\section*{Separating pair generation from free-carrier absorption in a Ge:P film}

\subsection*{Problem}

Light of vacuum wavelength $1600\,\mathrm{nm}$ crosses a uniform phosphorus-doped germanium film on silicon once, at normal incidence. The following data are made for this exercise and rounded; the standard errors include the rounding.

\begin{itemize}
\item film thickness: $d=(5000\pm 100)\,\mathrm{nm}$
\item fraction of entering photons that reach the silicon interface: $T=0.52\pm 0.01$
\item electron--hole pairs generated in the film per entering photon: $Y=0.37\pm 0.01$
\end{itemize}

Find the interband coefficient $\alpha_b$, the free-carrier coefficient $\alpha_{fc}$ and the largest $Y$ that added thickness could approach.

\subsection*{Model}

The photon energy is $0.775\,\mathrm{eV}$. It exceeds the compiled bulk germanium gap of $0.66\,\mathrm{eV}$ and lies below the silicon gap of $1.12\,\mathrm{eV}$ (both at 300 K, Wing 2021).

Both absorption coefficients are taken as independent of depth and light intensity. Each interband absorption makes one pair, each free-carrier absorption makes none, and no light returns from the interface.

With $\alpha=\alpha_b+\alpha_{fc}$, a photon survives to depth $z$ with probability $e^{-\alpha z}$. Hence $T=e^{-\alpha d}$ and
\begin{equation}
Y=\int_0^d \alpha_b e^{-\alpha z}\,dz
 =C\left(1-e^{-\alpha d}\right),\qquad
C=\frac{\alpha_b}{\alpha_b+\alpha_{fc}} .
\end{equation}
The bracket is below 1 at any finite thickness and tends to 1 as $d\to\infty$, so $C$ is the ceiling on $Y$.

\subsection*{Inversion}

Define $\tau=-\ln T=\alpha d$. The two equations give
\begin{equation}
C=\frac{Y}{1-T},\qquad
\alpha_b=\frac{C\tau}{d},\qquad
\alpha_{fc}=\frac{(1-C)\tau}{d}.
\end{equation}

\subsection*{Error propagation}

Take the errors of $T$, $Y$ and $d$ as independent and keep first order. Since $\partial C/\partial T=C/(1-T)$ and $\partial\tau/\partial T=-1/T$,
\begin{align}
\frac{\partial\alpha_b}{\partial T}&=\frac{C}{d}\left(\frac{\tau}{1-T}-\frac1T\right),\\
\frac{\partial\alpha_{fc}}{\partial T}&=-\frac1d\left(\frac{C\tau}{1-T}+\frac{1-C}{T}\right).
\end{align}
The other derivatives are
\begin{equation}
\frac{\partial\alpha_b}{\partial Y}=-\frac{\partial\alpha_{fc}}{\partial Y}=\frac{\tau}{d(1-T)},\qquad
\frac{\partial\alpha_i}{\partial d}=-\frac{\alpha_i}{d},\quad i=b,fc .
\end{equation}
For each coefficient,
\begin{equation}
\sigma_i^2=\left(\frac{\partial\alpha_i}{\partial T}\right)^2\sigma_T^2
+\left(\frac{\partial\alpha_i}{\partial Y}\right)^2\sigma_Y^2
+\left(\frac{\alpha_i}{d}\right)^2\sigma_d^2 .
\end{equation}
The errors of $\alpha_b$ and $\alpha_{fc}$ share the same data, so the error of $C$ is propagated directly from $T$ and $Y$:
\begin{equation}
\sigma_C=\frac{\sqrt{\sigma_Y^2+C^2\sigma_T^2}}{1-T}.
\end{equation}
Thickness drops out of $C$ and of its error.

\subsection*{Answer}

\begin{align}
\alpha_b&=(1008\pm 35)\,\mathrm{cm^{-1}},\\
\alpha_{fc}&=(300\pm 41)\,\mathrm{cm^{-1}},\\
C&=0.771\pm 0.026.
\end{align}

The relative error is $14\,\%$ for $\alpha_{fc}$, against $3.5\,\%$ for $\alpha_b$. An error in $T$ enters $\alpha_b$ through two terms of opposite sign, but enters $\alpha_{fc}$ through two terms of the same sign.

With these coefficients held fixed, a thicker film can raise $Y$ from $0.37$ towards $0.771$, but not beyond it. Raising the ceiling itself requires a smaller ratio $\alpha_{fc}/\alpha_b$, because $C=1/(1+\alpha_{fc}/\alpha_b)$.

The plot below shows $Y$ against film thickness for $\alpha_b=1008\,\mathrm{cm^{-1}}$, once with $\alpha_{fc}=300\,\mathrm{cm^{-1}}$ and once with $\alpha_{fc}=0$. The two curves nearly coincide in thin films and separate as the film thickens: the first levels off at $C$, while the second continues towards 1.

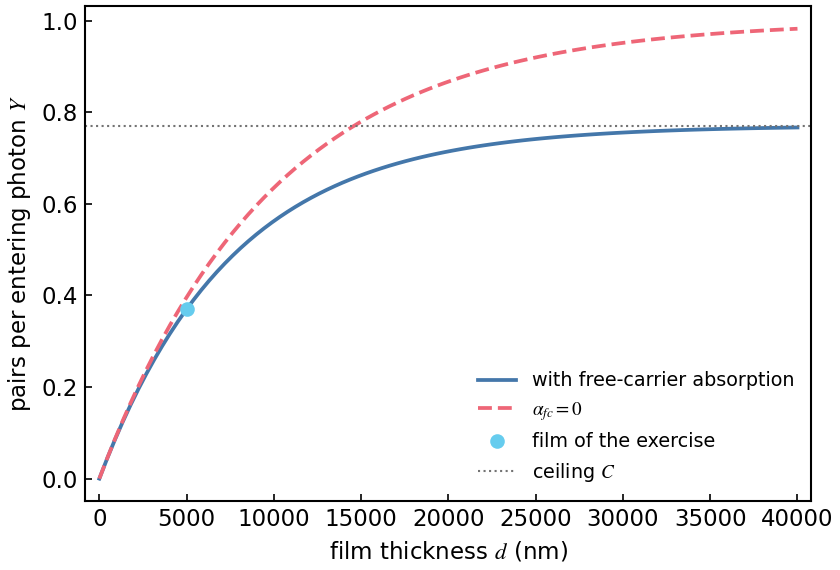

